\section*{Time-integrated interstitial exposure in a silicon-on-insulator film: limits and scaling}

\subsection*{Premises and the closed form}

A silicon film occupies $0<x<L$, with its free surface at $x=0$ and the buried oxide (BOX) at $x=L$. End-of-range defects at depth $R$ release $Q$ interstitials per unit area during an isothermal anneal. Let $C(x,t)$ be the excess of the interstitial concentration over its uniform equilibrium value. The diffusivity $D$ is constant, the interior has no traps and no recombination, and each interface absorbs interstitials at a rate proportional to the local excess:
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}+Q\,g(t)\,\delta(x-R),\qquad \int_0^\infty g\,dt=1,
\end{equation}
\begin{equation}
D\frac{\partial C}{\partial x}\Big|_{0}=k_s C(0,t),\qquad -D\frac{\partial C}{\partial x}\Big|_{L}=k_b C(L,t).
\end{equation}
Both $k_s$ and $k_b$ are positive constants. The excess is zero before the release, and the anneal lasts until it has returned to zero.

The exposure is $M(x)=\int_0^\infty C(x,t)\,dt$. Integrating the diffusion equation over time removes the left-hand side, because the excess starts and ends at zero:
\begin{equation}
D\,M''(x)=-Q\,\delta(x-R).
\end{equation}
The release history $g(t)$ has dropped out. Define the sink lengths $a=D/k_s$ and $b=D/k_b$. The boundary conditions become $aM'(0)=M(0)$ and $-bM'(L)=M(L)$. Hence $M$ is proportional to $a+x$ on the surface side of the source and to $L+b-x$ on the BOX side. Continuity at $R$ and the slope jump $-Q/D$ fix the two coefficients. With $x_<=\min(x,R)$ and $x_>=\max(x,R)$,
\begin{equation}
M(x)=\frac{Q}{D}\,\frac{(a+x_<)(L+b-x_>)}{L+a+b}.
\label{main}
\end{equation}

The dose divides between the sinks in the fractions
\begin{equation}
f_s=\frac{k_sM(0)}{Q}=\frac{L+b-R}{L+a+b},\qquad
f_b=\frac{k_bM(L)}{Q}=\frac{a+R}{L+a+b},
\label{split}
\end{equation}
which add to one. Two symmetries halve the work below. Exchanging $x$ and $R$ leaves $M$ unchanged. So does viewing the film from the other side: $x\to L-x$, $R\to L-R$, $a\leftrightarrow b$.

\subsection*{Dimensional analysis}

The exposure depends on $Q,D,k_s,k_b,L,R,x$. Counting $M$, these are eight quantities in three independent dimensions: number, length and time. Five dimensionless groups remain. Number enters through $M$ and $Q$ alone, so $M$ is proportional to $Q$ and the dose has no crossover. With $\alpha=a/L$, $\beta=b/L$ and $\xi=x/L$, $\rho=R/L$,
\begin{equation}
\frac{MD}{QL}=G=\frac{(\alpha+\xi_<)(1+\beta-\xi_>)}{1+\alpha+\beta}.
\end{equation}
Here $\xi_<$ and $\xi_>$ are the smaller and larger of $\xi$ and $\rho$. At fixed $k_s$, $k_b$, $\xi$ and $\rho$, both $L/D$ and the sink ratios depend on $L$ and $D$ through $L/D$. Shrinking the film in proportion therefore has the same effect on $M$ as raising the diffusivity by the same factor.

\subsection*{Sink lengths}

Keep $D$ fixed and vary $a$ through $k_s$. For a strong surface sink and $x_<>0$,
\begin{equation}
M=\frac{Q}{D}\frac{x_<(L+b-x_>)}{L+b}\left[1+a\left(\frac1{x_<}-\frac1{L+b}\right)+O(a^2)\right].
\end{equation}
For a weak surface sink,
\begin{equation}
M=\frac{Q}{D}(L+b-x_>)\left[1-\frac{L+b-x_<}{a}+O(a^{-2})\right].
\end{equation}
The crossover has two corners, one for each sum in which $a$ appears. At $a=x_<$ the factor $a+x_<$ turns from constant to linear. At $a=L+b$ the denominator does the same, and $M$ lies halfway between its two limits. When $x_<\ll L+b$, a range with $M\propto a$ separates the corners.

The mirror symmetry gives the BOX results. For $x_><L$ and small $b$,
\begin{equation}
M=\frac{Q}{D}\frac{(a+x_<)(L-x_>)}{L+a}\left[1+b\left(\frac1{L-x_>}-\frac1{L+a}\right)+O(b^2)\right],
\end{equation}
and for large $b$,
\begin{equation}
M=\frac{Q}{D}(a+x_<)\left[1-\frac{a+x_>}{b}+O(b^{-2})\right].
\end{equation}
The corners are $b=L-x_>$ and $b=L+a$. For defects near the BOX and a point on their surface side, the first corner is the small distance $d=L-R$. A modest sink length at the BOX is then enough to leave the strong-sink regime.

\subsection*{Diffusivity}

Now fix $k_s$ and $k_b$, so that $a$ and $b$ grow with $D$. For slow diffusion, expanding $G$ to first order in $\alpha$ and $\beta$ gives
\begin{equation}
M=\frac{QL}{D}\,\xi_<(1-\xi_>)+Q\left[\frac{(1-\xi_<)(1-\xi_>)}{k_s}+\frac{\xi_<\xi_>}{k_b}\right]+O(D).
\label{slow}
\end{equation}
The first term is the transport limit with perfectly absorbing interfaces. The second is independent of $D$ and adds the interface resistances. For fast diffusion,
\begin{equation}
M=\frac{Q}{k_s+k_b}\left\{1+\frac1D\left[k_sx_<+k_b(L-x_>)-\frac{Lk_sk_b}{k_s+k_b}\right]+O(D^{-2})\right\}.
\label{fast}
\end{equation}
The leading term is uniform in depth and contains neither $D$ nor $L$. The correction can have either sign: for $x=0$ and $R=L$ the bracket is negative, and the plateau is approached from below.

The three sums in Eq.~(\ref{main}) give three corner diffusivities,
\begin{equation}
D_1=k_sx_<,\qquad D_2=k_b(L-x_>),\qquad D_3=\frac{Lk_sk_b}{k_s+k_b}.
\end{equation}
Equation~(\ref{slow}) applies well below all three and Eq.~(\ref{fast}) well above all three.

\subsection*{Depths and film thickness}

\textbf{Release depth.} For a point on the surface side of the defects,
\begin{equation}
M=\frac{Q}{D}\frac{(a+x)b}{L+a+b}\left(1+\frac db\right),\qquad d=L-R.
\end{equation}
Moving the defects toward the BOX lowers $M$ in proportion to $d$ while $d\gg b$, and has little further effect once $d\ll b$. The corner is $d=b$. For defects between the surface and the observed point, $M\propto a+R$, with its corner at $R=a$. The maximum over $R$ is at $R=x$.

\textbf{Observation depth.} By the exchange symmetry, $M\propto a+x$ for $x<R$. The profile is nearly flat for $x\ll a$ and proportional to depth for $x\gg a$. On the other side of the defects the same holds for the distance $L-x$ and the length $b$.

\textbf{Thickness at fixed $x$ and $R$.} A thick film removes the influence of the BOX:
\begin{equation}
M=\frac{Q}{D}(a+x_<)\left[1-\frac{a+x_>}{L}+O(L^{-2})\right].
\end{equation}
The thinnest film that still contains both depths has $L=x_>$. With $y=L-x_>$ small,
\begin{equation}
M=\frac{Q}{D}\frac{(a+x_<)b}{x_>+a+b}\left[1+y\left(\frac1b-\frac1{x_>+a+b}\right)+O(y^2)\right].
\end{equation}
The corners are $y=b$ and $y=x_>+a+b$.

\textbf{Thickness at fixed $x$ and $d$.} If the defects keep their distance from the BOX and $x<R$, then $M\propto 1/(L+a+b)$. For $L\gg a+b$ this is $L^{-1}[1-(a+b)/L+\dots]$. For $L\ll a+b$, within the geometric condition $L\ge x+d$, it is $(a+b)^{-1}[1-L/(a+b)+\dots]$. The corner is $L=a+b$.

\subsection*{Local exponents}

Between the limits, logarithmic derivatives measure the scaling. With $D$ held fixed,
\begin{equation}
n_a=\frac{\partial\ln M}{\partial\ln a}=\frac{a}{a+x_<}-\frac{a}{L+a+b},\qquad
n_b=\frac{\partial\ln M}{\partial\ln b}=\frac{b}{L+b-x_>}-\frac{b}{L+a+b}.
\end{equation}
With $k_s$ and $k_b$ held fixed instead, a change of $D$ acts on $a$, on $b$ and on the prefactor:
\begin{equation}
n_D=\frac{\partial\ln M}{\partial\ln D}=n_a+n_b-1.
\end{equation}
At interior points $n_D$ runs from $-1$ for slow diffusion to $0$ for fast diffusion. On the surface side of the defects it decreases with $x$ and vanishes at
\begin{equation}
x^*=a\left[\left(\frac{d}{b+d}+\frac{a+b}{L+a+b}\right)^{-1}-1\right],
\label{xstar}
\end{equation}
provided that $0<x^*<R$. At depths shallower than $x^*$, faster diffusion raises the exposure, because more interstitials reach the surface region before the BOX absorbs them.

\subsection*{Numbers for a film with defects near the BOX}

Take a model film with $L=$ 200 nm and defects at $R=$ 180 nm, so that $d=$ 20 nm. The remaining parameters are assumed: $Q=$ 10¹⁴ cm$^{-2}$, $D=$ 10⁻¹⁰ cm$^2$/s, $k_s=$ 10⁻⁴ cm/s and $k_b=$ 2 × 10⁻⁵ cm/s. All results below belong to this model. The sink lengths are $a=$ 10 nm and $b=$ 50 nm.

The table compares Eq.~(\ref{main}) with the first term of Eq.~(\ref{slow}) and with its first two terms. Exposures are in s/cm$^3$.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (nm) & full result & absorbing interfaces & first two terms\\
\hline
20 & 8.08 × 10¹⁷ & 2.00 × 10¹⁷ & 7.40 × 10¹⁷\\
100 & 2.96 × 10¹⁸ & 1.00 × 10¹⁸ & 3.30 × 10¹⁸\\
180 & 5.12 × 10¹⁸ & 1.80 × 10¹⁸ & 5.86 × 10¹⁸\\
\hline
\end{tabular}
\end{center}

Perfectly absorbing interfaces give too small an exposure in every row. The fast-diffusion plateau would be 8.33 × 10¹⁷ s/cm$^3$ at all depths.

The corners show why neither limit suffices. At $x=$ 100 nm they are $D_1=$ 1.00 × 10⁻⁹ cm$^2$/s, $D_2=$ 4.00 × 10⁻¹¹ cm$^2$/s and $D_3=$ 3.33 × 10⁻¹⁰ cm$^2$/s. The assumed $D$ lies above $D_2$ and below the other two. In terms of lengths, $b$ exceeds $d$ but is smaller than $L+a$: the BOX sink is in its crossover range.

The exponents at this depth are $n_a=$ 0.0524, $n_b=$ 0.522 and $n_D=$ −0.426. The exposure there responds more strongly to the BOX sink length than to the surface sink length. At the surface itself $n_D=$ 0.484, and the sign changes at $x^*=$ 9.36 nm. A higher diffusivity at unchanged interface velocities thus lowers the exposure in the middle of the film and raises it next to the surface.

The sign change of $n_D$ between the surface and the middle of the film shows in the slopes of $M$ from Eq.~(\ref{main}), plotted against $D$ at $x=0$ and $x=$ 100 nm with $Q$, $k_s$, $k_b$, $L$ and $R$ fixed at the model values. With increasing $D$ the surface exposure rises and the mid-film exposure falls, until both reach the common plateau $Q/(k_s+k_b)$. At the assumed $D$, neither curve has reached it.

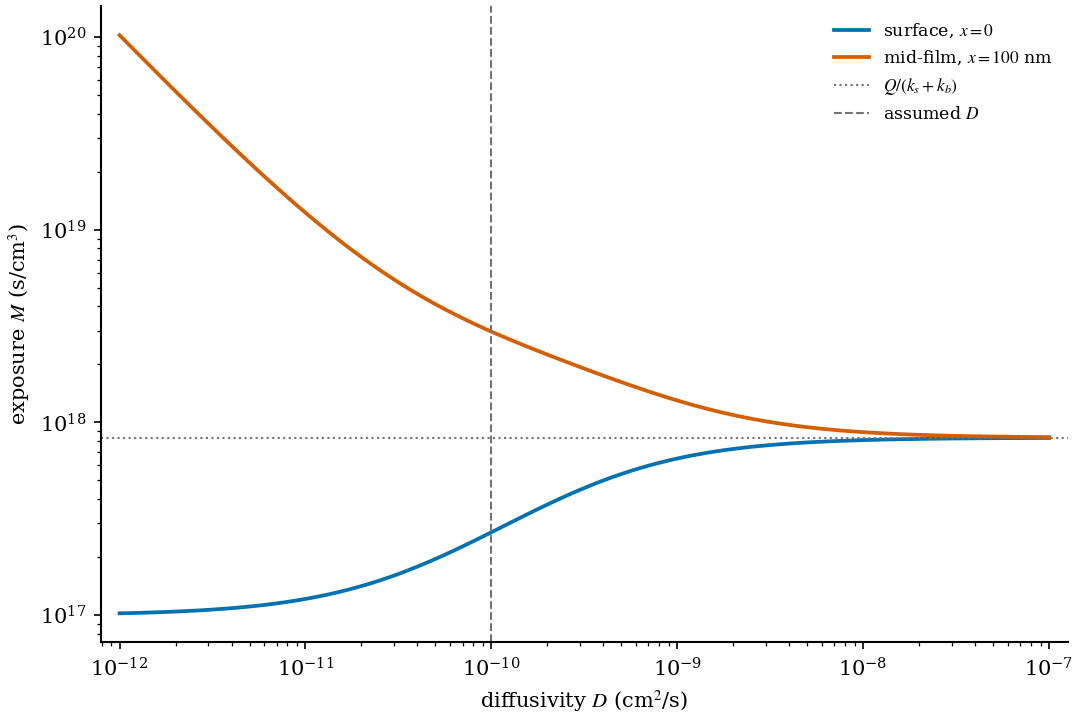

The surface receives 26.9\% of the dose and the BOX 73.1\%. With perfectly absorbing interfaces the surface share would be $d/L$, or 10\%. The finite BOX absorption sends the difference across the film.

Two changes of geometry follow from the scaling laws. Moving the defects all the way to the BOX interface multiplies the exposure on their surface side by $b/(b+d)=$ 0.714. Doubling $L$ at fixed $x$ and $d$ multiplies it by $(L+a+b)/(2L+a+b)=$ 0.565.